# Appendix A. Kato's lower bound on the convergence radius of a perturbation series

## A.1 Premises and statement

Let $H_0$ be a self-adjoint operator with domain $\mathcal D$ in a complex Hilbert space. The inner product is antilinear in its first argument, $\|\cdot\|$ denotes both the vector norm and the operator norm, and $\operatorname{spec}$ denotes the spectrum. Closed contours run counterclockwise. There are two premises.

**(P1) Isolated simple level.** $E_0$ is an eigenvalue of $H_0$ whose eigenspace is spanned by one unit vector $\psi_0$. Its distance $d$ from the rest of $\operatorname{spec}H_0$ is positive and finite.

**(P2) Relatively bounded perturbation.** $V$ is a symmetric operator defined on $\mathcal D$, and there are constants $a\ge0$ and $b\ge0$, not both zero, such that

$$\|V\psi\|\le a\|H_0\psi\|+b\|\psi\|\qquad\text{for all }\psi\in\mathcal D. \tag{A1}$$

The perturbed operator is $H(\lambda)=H_0+\lambda V$ on $\mathcal D$, with a complex, dimensionless coupling $\lambda$. The constant $a$ is a pure number and $b$ is an energy.

**Theorem.** Define

$$r_0=\left[2a+\frac{2\,(b+a|E_0|)}{d}\right]^{-1}. \tag{A2}$$

For $|\lambda|<r_0$, the spectrum of $H(\lambda)$ in the disc $|z-E_0|\le d/2$ consists of one simple eigenvalue $E(\lambda)$. This eigenvalue is a holomorphic function of $\lambda$, and its Taylor series $\sum_{n\ge0}E_n\lambda^n$ is the Rayleigh–Schrödinger series. The convergence radius $r$ of the series and its coefficients obey

$$r\ge r_0,\qquad |E_n|\le\frac d2\,r_0^{-n}\quad(n\ge1). \tag{A3}$$

The proof occupies Sections A.2 to A.6.

## A.2 The unperturbed resolvent on a circle

Let $\Gamma$ be the circle $|z-E_0|=d/2$, and write the unperturbed resolvent as $R_0(z)=(H_0-z)^{-1}$. A point $z$ of $\Gamma$ lies at distance $d/2$ from $E_0$. For any other point $E$ of the spectrum, (P1) and the triangle inequality give

$$|E-z|\ge|E-E_0|-|z-E_0|\ge d-\frac d2=\frac d2 .$$

By the spectral theorem, the norm of the resolvent of a self-adjoint operator is the reciprocal of the distance from $z$ to its spectrum. Hence

$$\|R_0(z)\|=\frac2d\qquad(z\in\Gamma). \tag{A4}$$

The resolvent maps the whole space onto $\mathcal D$, and $(H_0-z)R_0(z)=1$ can be rearranged to $H_0R_0(z)=1+zR_0(z)$. On $\Gamma$ we have $|z|\le|E_0|+d/2$, so that

$$\|H_0R_0(z)\|\le1+\left(|E_0|+\frac d2\right)\frac2d=2+\frac{2|E_0|}{d}. \tag{A5}$$

Now take an arbitrary vector $\varphi$ and apply (A1) to $\psi=R_0(z)\varphi$, which lies in $\mathcal D$:

$$\|VR_0(z)\varphi\|\le a\|H_0R_0(z)\varphi\|+b\|R_0(z)\varphi\| .$$

Inserting (A4) and (A5) gives

$$\|VR_0(z)\|\le a\left(2+\frac{2|E_0|}{d}\right)+\frac{2b}{d}=\frac1{r_0}\qquad(z\in\Gamma). \tag{A6}$$

Thus $VR_0(z)$ is a bounded operator even when $V$ is unbounded, and the bound is uniform along the circle.

## A.3 The perturbed resolvent

On $\mathcal D$ the operator $H(\lambda)-z$ factorises as

$$H(\lambda)-z=\bigl[1+\lambda VR_0(z)\bigr](H_0-z).$$

Let $|\lambda|<r_0$ and $z\in\Gamma$. By (A6), $\|\lambda VR_0(z)\|<1$, so the first factor has a bounded inverse, given by the geometric (Neumann) series. The second factor maps $\mathcal D$ one-to-one onto the whole space. Their product is therefore invertible, with the bounded inverse

$$R(\lambda,z)=[H(\lambda)-z]^{-1}=R_0(z)\sum_{n=0}^\infty(-\lambda)^n\,[VR_0(z)]^n. \tag{A7}$$

The $n$th term has norm at most $(2/d)(|\lambda|/r_0)^n$. The series consequently converges in norm, uniformly for $z\in\Gamma$ and $|\lambda|\le\rho$, for each $\rho<r_0$.

An operator with a bounded, everywhere defined inverse is closed. Hence $H(\lambda)$ is closed, and (A7) shows that no point of its spectrum lies on $\Gamma$ while $|\lambda|<r_0$. For real $\lambda$ in this range, (A2) gives $|\lambda|a\le 1/2$. The symmetric operator $\lambda V$ then has a relative bound below 1, and the Kato–Rellich theorem shows that $H(\lambda)$ is self-adjoint on $\mathcal D$.

## A.4 One eigenvalue stays inside the circle

Define

$$P(\lambda)=-\frac1{2\pi i}\oint_\Gamma R(\lambda,z)\,dz. \tag{A8}$$

The Riesz decomposition theorem applies to a closed operator and a simple closed contour that avoids its spectrum, and both conditions have just been established. It states that $P(\lambda)$ is a bounded projection whose range lies in $\mathcal D$ and is invariant under $H(\lambda)$. It also states that the spectrum of $H(\lambda)$ restricted to this range is the part of $\operatorname{spec}H(\lambda)$ inside $\Gamma$.

Uniform convergence allows (A7) to be integrated term by term:

$$P(\lambda)=\sum_{n=0}^\infty\lambda^nP_n,\qquad P_n=-\frac{(-1)^n}{2\pi i}\oint_\Gamma R_0(z)[VR_0(z)]^n\,dz .$$

The circle has length $\pi d$, so

$$\|P_n\|\le\frac{\pi d}{2\pi}\cdot\frac2d\cdot r_0^{-n}=r_0^{-n}.$$

Hence $P(\lambda)$ is holomorphic in the operator norm, and in particular continuous, for $|\lambda|<r_0$. For a number $E$ off the circle, the integral $-(2\pi i)^{-1}\oint_\Gamma(E-z)^{-1}dz$ equals 1 if $E$ is inside and 0 if it is outside. The spectral theorem and (P1) then identify $P(0)$ as the orthogonal projection onto $\psi_0$, which has rank one.

To carry the rank over to $\lambda\ne0$, consider two bounded projections $P$ and $Q$ with $\|P-Q\|<1$. Suppose that a nonzero vector $\varphi$ satisfies $P\varphi=\varphi$ and $Q\varphi=0$. Then

$$\|\varphi\|=\|(P-Q)\varphi\|<\|\varphi\|,$$

which is a contradiction. So $Q$ is one-to-one on the range of $P$, and $\operatorname{rank}P\le\operatorname{rank}Q$. Exchanging the two projections shows that their ranks are equal.

By continuity, the rank of $P(\lambda)$ is therefore locally constant. The disc $|\lambda|<r_0$ is connected, so the rank is one throughout it. On a one-dimensional invariant space $H(\lambda)$ acts as multiplication by a number, which is the simple eigenvalue $E(\lambda)$ of the theorem. It lies inside $\Gamma$:

$$|E(\lambda)-E_0|<\frac d2\qquad(|\lambda|<r_0). \tag{A9}$$

## A.5 Holomorphy and the Rayleigh–Schrödinger coefficients

The definition of the resolvent gives

$$[H(\lambda)-E_0]R(\lambda,z)=1+(z-E_0)R(\lambda,z).$$

Integrate this identity over $\Gamma$. The constant term integrates to zero, and the closed operator $H(\lambda)$ may be taken outside the integral. Since $H(\lambda)P(\lambda)=E(\lambda)P(\lambda)$, the result is

$$[E(\lambda)-E_0]\,P(\lambda)=B(\lambda),\qquad B(\lambda)=-\frac1{2\pi i}\oint_\Gamma(z-E_0)R(\lambda,z)\,dz. \tag{A10}$$

Term-by-term integration of (A7) shows that $B(\lambda)$ is holomorphic for $|\lambda|<r_0$. Fix any $\lambda_1$ in this disc, and choose a unit vector $\varphi$ in the range of $P(\lambda_1)$. The holomorphic function $\langle\varphi,P(\lambda)\varphi\rangle$ equals 1 at $\lambda_1$ and is therefore nonzero in a neighbourhood of it. There

$$E(\lambda)=E_0+\frac{\langle\varphi,B(\lambda)\varphi\rangle}{\langle\varphi,P(\lambda)\varphi\rangle}$$

is a quotient of holomorphic functions with a nonvanishing denominator. As $\lambda_1$ was arbitrary, $E(\lambda)$ is holomorphic in the whole disc. The Taylor series of a function holomorphic in a disc converges throughout that disc, which proves $r\ge r_0$.

To identify the coefficients, define for $\lambda$ near zero the eigenvector

$$\psi(\lambda)=\frac{P(\lambda)\psi_0}{\langle\psi_0,P(\lambda)\psi_0\rangle}=\sum_{n=0}^\infty\lambda^n\psi_n .$$

It satisfies $\langle\psi_0,\psi(\lambda)\rangle=1$, so $\langle\psi_0,\psi_n\rangle=0$ for $n\ge1$. By (A5) and (A6), the series (A7) still converges in norm after multiplication from the left by $H_0$ or by $V$. Both operators may thus be applied to the series for $\psi(\lambda)$ term by term. Equating powers of $\lambda$ in $H(\lambda)\psi(\lambda)=E(\lambda)\psi(\lambda)$ gives

$$(H_0-E_0)\psi_n+V\psi_{n-1}=\sum_{k=1}^nE_k\,\psi_{n-k}\qquad(n\ge1),$$

which is the Rayleigh–Schrödinger recursion. Its inner product with $\psi_0$ yields $E_n=\langle\psi_0,V\psi_{n-1}\rangle$.

Let $S$ be the inverse of $H_0-E_0$ on the orthogonal complement of $\psi_0$, extended by $S\psi_0=0$. By (P1), $\|S\|=1/d$. The recursion gives $\psi_1=-SV\psi_0$, and therefore

$$E_1=\langle\psi_0,V\psi_0\rangle,\qquad E_2=-\langle V\psi_0,SV\psi_0\rangle .$$

Write $\sigma$ for the norm of the component of $V\psi_0$ orthogonal to $\psi_0$. Then

$$\sigma^2=\|V\psi_0\|^2-E_1^2,\qquad |E_2|\le\frac{\sigma^2}{d}. \tag{A11}$$

## A.6 The Cauchy estimate and the remainder

For $n\ge1$ and $0<\rho<r_0$, Cauchy's formula applied to $E(\lambda)-E_0$ reads

$$E_n=\frac1{2\pi i}\oint_{|\lambda|=\rho}\frac{E(\lambda)-E_0}{\lambda^{n+1}}\,d\lambda .$$

By (A9) the numerator has modulus below $d/2$, and the contour has length $2\pi\rho$. Hence $|E_n|\le(d/2)\rho^{-n}$. Letting $\rho$ increase to $r_0$ gives the second inequality in (A3) and completes the proof.

Put $\eta=|\lambda|/r_0<1$. Summing the coefficient bounds as a geometric series bounds the error of truncation after order $N$:

$$\left|E(\lambda)-\sum_{n=0}^NE_n\lambda^n\right|\le\frac d2\sum_{n=N+1}^\infty\eta^n=\frac d2\,\frac{\eta^{N+1}}{1-\eta}. \tag{A12}$$

In the coefficient bound, $r_0$ cannot be replaced by the radius $r$ itself. For example, $H_0=\operatorname{diag}(0,d)$ and $V=\operatorname{diag}(v,0)$ with $v>0$ give $E(\lambda)=v\lambda$ for the level $E_0=0$. Here $r$ is infinite, although $E_1=v$ is not zero.

## A.7 Shifts and bounded perturbations

Let $\epsilon$ and $c$ be real constants. Replacing $H_0$ by $H_0-\epsilon$ and $V$ by $V-c$ turns the eigenvalue into $E(\lambda)-\epsilon-c\lambda$. This leaves $d$, the radius $r$ and all coefficients with $n\ge2$ unchanged. The theorem may therefore be applied to the shifted pair. If

$$\|(V-c)\psi\|\le a\|(H_0-\epsilon)\psi\|+b\|\psi\|$$

on $\mathcal D$, then

$$r\ge r_0=\left[2a+\frac{2\,(b+a|E_0-\epsilon|)}{d}\right]^{-1}. \tag{A13}$$

With this $r_0$ the coefficient bound in (A3) holds for $n\ge2$, and for $n=1$ it bounds $|E_1-c|$.

**Bounded perturbations.** If $V$ is bounded and nonzero, (A1) holds with $a=0$ and $b=\|V\|$. Then (A2) gives

$$r\ge\frac{d}{2\|V\|}. \tag{A14}$$

Let $V_{\min}<V_{\max}$ be the lowest and highest points of the spectrum of such a $V$. The spectral theorem gives $\|V-c\|=\max(V_{\max}-c,\;c-V_{\min})$. This is smallest at the midpoint $c=(V_{\max}+V_{\min})/2$, where it equals $(V_{\max}-V_{\min})/2$. Consequently

$$r\ge\frac{d}{V_{\max}-V_{\min}},\qquad |E_n|\le\frac d2\left(\frac{V_{\max}-V_{\min}}{d}\right)^n\quad(n\ge2). \tag{A15}$$

**The bounds on the radius are attained.** Take $v>0$ and the level $E_0=0$ of

$$H(\lambda)=\begin{pmatrix}0&\lambda v\\ \lambda v&d\end{pmatrix}.$$

The characteristic equation is $z^2-dz-\lambda^2v^2=0$. The root that vanishes at $\lambda=0$ is

$$E(\lambda)=\frac d2\left[1-\sqrt{1+\left(\frac{2v\lambda}{d}\right)^2}\,\right]=-\frac d2\sum_{k=1}^\infty\binom{1/2}{k}\left(\frac{2v\lambda}{d}\right)^{2k}.$$

Its branch points are at $\lambda=\pm id/(2v)$, where the two eigenvalues meet at the point $z=d/2$ of $\Gamma$. Thus $r=d/(2v)$. Since $\|V\|=v$ and $V_{\max}-V_{\min}=2v$, the bounds on $r$ in (A14) and (A15) are equalities. Their numerical factors cannot be increased under the stated premises.

**A ceiling on the guaranteed radius.** Put $\psi=\psi_0$ in the shifted form of (A1). This gives $b+a|E_0-\epsilon|\ge\|(V-c)\psi_0\|$. The component of $(V-c)\psi_0$ orthogonal to $\psi_0$ does not depend on $c$, so the right side is at least $\sigma$. For $\sigma>0$, dropping the nonnegative term $2a$ in (A13) then yields

$$r_0\le\frac{d}{2\sigma} \tag{A16}$$

for every admissible choice of $a$, $b$, $\epsilon$ and $c$.

## A.8 Illustration: the $1/Z$ series of two-electron ions

### The model

Take two nonrelativistic electrons at positions $\mathbf x_1$ and $\mathbf x_2$, bound to a fixed point nucleus of charge $Z$, in Hartree atomic units. The rescaling $\mathbf x_i\to\mathbf x_i/Z$ turns the Hamiltonian into $Z^2(H_0+\lambda V)$, with $\lambda=1/Z$ and

$$H_0=T+U,\qquad T=-\tfrac12\left(\nabla_1^2+\nabla_2^2\right),\qquad U=-\frac1{|\mathbf x_1|}-\frac1{|\mathbf x_2|},\qquad V=\frac1{|\mathbf x_1-\mathbf x_2|}.$$

The energy of the ion is $Z^2E(1/Z)$ hartree. The operators act on spatial wave functions in $L^2(\mathbb R^6)$. By Kato's theorem on Coulomb Hamiltonians, $H_0$ is self-adjoint on the domain $\mathcal D$ of $T$.

The operator $H_0$ is a sum of two hydrogen Hamiltonians in separate variables. Each has the levels $-1/(2k^2)$, $k=1,2,\dots$, and the continuum $[0,\infty)$. The lowest sum is the simple level $E_0=-1$, with

$$\psi_0=\frac1\pi\,e^{-|\mathbf x_1|-|\mathbf x_2|}.$$

The next sum is $-1/2-1/8=-5/8$, and sums involving the continuum start at $-1/2$. Hence (P1) holds with $d=3/8$.

Electron exchange commutes with $H(\lambda)$ and so acts on the one-dimensional range of $P(\lambda)$ as a sign. This sign is continuous in $\lambda$ and positive at $\lambda=0$, so the state is spatially symmetric and belongs with the spin singlet. For $0<\lambda<r_0$, the positivity of $V$ gives $H(\lambda)\ge H_0$. By the min–max principle, the spectrum below $E_0+d$ then consists of at most one eigenvalue, so $E(\lambda)$ is the ground level.

### The relative bound

The repulsion $V$ is unbounded, so the constants $a$ and $b$ have to be found. Introduce $\mathbf y=\mathbf x_1-\mathbf x_2$ and $\mathbf Y=(\mathbf x_1+\mathbf x_2)/2$, in which $T=-\nabla_y^2-\tfrac14\nabla_Y^2$. Hardy's inequality in three dimensions,

$$\int\frac{|f|^2}{|\mathbf y|^2}\,d^3y\le4\int|\nabla f|^2\,d^3y,$$

holds for square-integrable $f$ with square-integrable gradient. Apply it at fixed $\mathbf Y$ to a unit vector $\psi\in\mathcal D$ and integrate over $\mathbf Y$. With $t=\langle\psi,T\psi\rangle>0$, this gives

$$\|V\psi\|^2\le4\|\nabla_y\psi\|^2\le4t. \tag{A17}$$

Next we bound $t$ in terms of $H_0$. For $\mu>0$, the operator $-\tfrac\mu2\nabla^2-1/|\mathbf x|$ has the ground state $e^{-|\mathbf x|/\mu}$ with eigenvalue $-1/(2\mu)$. Adding the contributions of the two electrons gives $\mu t+\langle\psi,U\psi\rangle\ge-1/\mu$. The choice $\mu=t^{-1/2}$ turns this into $\langle\psi,U\psi\rangle\ge-2\sqrt t$.

Put $A=H_0-E_0=H_0+1$. The Cauchy–Schwarz inequality and the last bound give

$$\|A\psi\|\ge\langle\psi,A\psi\rangle\ge t-2\sqrt t+1=\left(\sqrt t-1\right)^2,$$

so that $\sqrt t\le1+\|A\psi\|^{1/2}$. Combining this with (A17), we obtain $\|V\psi\|\le2+2\|A\psi\|^{1/2}$. For any $a>0$ and $\xi\ge0$, the inequality of the arithmetic and geometric means gives $2\sqrt\xi\le a\xi+1/a$. We use it with $\xi=\|A\psi\|$ and restore an arbitrary normalisation:

$$\|V\psi\|\le a\|(H_0-E_0)\psi\|+\left(2+\frac1a\right)\|\psi\|. \tag{A18}$$

This is the shifted premise with $\epsilon=E_0$, $c=0$ and $b=2+1/a$. Equation (A13) becomes

$$\frac1{r_0}=2a+\frac4d+\frac{2}{ad}.$$

The right side is convex for $a>0$, and its derivative $2-2/(a^2d)$ vanishes at $a=d^{-1/2}$. The best bound in this family is therefore

$$r_0=\frac{d}{4\left(1+\sqrt d\right)}. \tag{A19}$$

### The lowest coefficients

The moments of $V$ in the state $\psi_0$ follow from the distribution of the electron separation $u=|\mathbf y|$. Put $s=|\mathbf x_1|+|\mathbf x_2|$ and $w=|\mathbf x_1|-|\mathbf x_2|$. After integration over orientations the volume element is $\pi^2u(s^2-w^2)\,ds\,dw\,du$, with $|w|\le u\le s$. The probability density of $u$ is thus

$$p(u)=u\int_u^\infty ds\,e^{-2s}\int_{-u}^{u}dw\,(s^2-w^2)=\frac{u^2}{6}\left(3+6u+4u^2\right)e^{-2u}.$$

Integrating against $1/u$ and $1/u^2$ gives

$$E_1=\int_0^\infty\frac{p(u)}{u}\,du=\frac58,\qquad\|V\psi_0\|^2=\int_0^\infty\frac{p(u)}{u^2}\,du=\frac23 .$$

By (A11), $\sigma^2=2/3-(5/8)^2$, so $\sigma$ = 0.525.

### Numerical results

With $d=3/8$ the optimal constants are $a$ = 1.63 and $b$ = 2.61, and (A19) gives $r_0$ = 0.0581. The $1/Z$ series is therefore proved to converge for $Z$ > 17.2, that is, for every integer nuclear charge from 18 upward. Because $c=0$, the coefficient bound in (A3) holds from first order on. The table compares it with the direct results, in the scaled energy unit of $Z^2$ hartree.

| Order $n$ | Cauchy bound $(d/2)\,r_0^{-n}$ | Direct result for $\lvert E_n\rvert$ |
|---|---|---|
| 1 | 3.22 | 0.625 |
| 2 | 55.5 | at most 0.736, by (A11) |

For the model with $Z$ = 50, the ratio $\eta=1/(Zr_0)$ is 0.344. The first-order value of the scaled energy is $E_0+E_1/Z$ = -0.9875, and (A12) bounds its error by 0.0338. After tenth order the error bound is 2.28 × 10⁻⁶.

For comparison, take the true radius of the series as the given value $r$ = 1.0977, which is not derived here and enters none of the bounds above. It corresponds to convergence for $Z$ > 0.911, a range that includes H⁻ at $Z=1$. It satisfies $r\ge r_0$ and exceeds the guaranteed radius by a factor of 18.9.

Better constants in the relative bound cannot close this gap. By (A16), no choice of $a$, $b$ and the two shifts gives a value of $r_0$ above $d/(2\sigma)$ = 0.357, which is smaller than the given radius by a factor of 3.08. The theorem thus proves convergence for $Z$ > 17.2 with the constants of (A18), and with any admissible constants the threshold it yields is at least $2\sigma/d$ = 2.80.

How close to the true radius can the choice of $a$ bring the guarantee? The figure shows $r_0$ from (A13) against $a$ on logarithmic axes, with $b=2+1/a$, $\epsilon=E_0$, $c=0$ and $d=3/8$. The curve has a broad maximum of 0.0581 at $a$ = 1.63, well below the ceiling of 0.357 set by (A16), which in turn lies below the given radius $r$ = 1.0977.

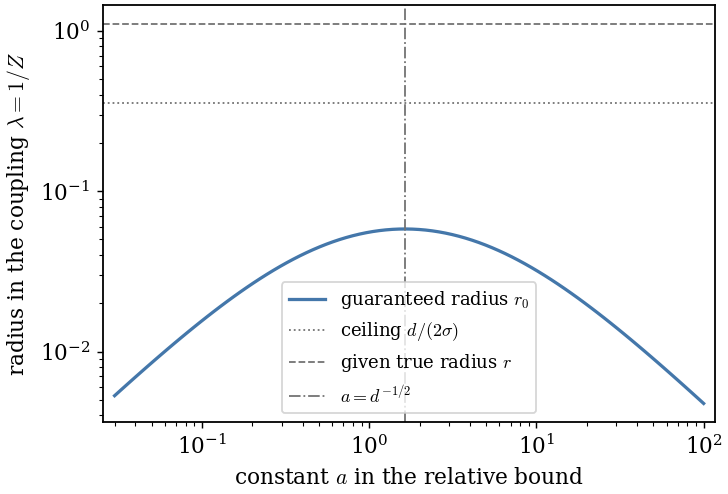

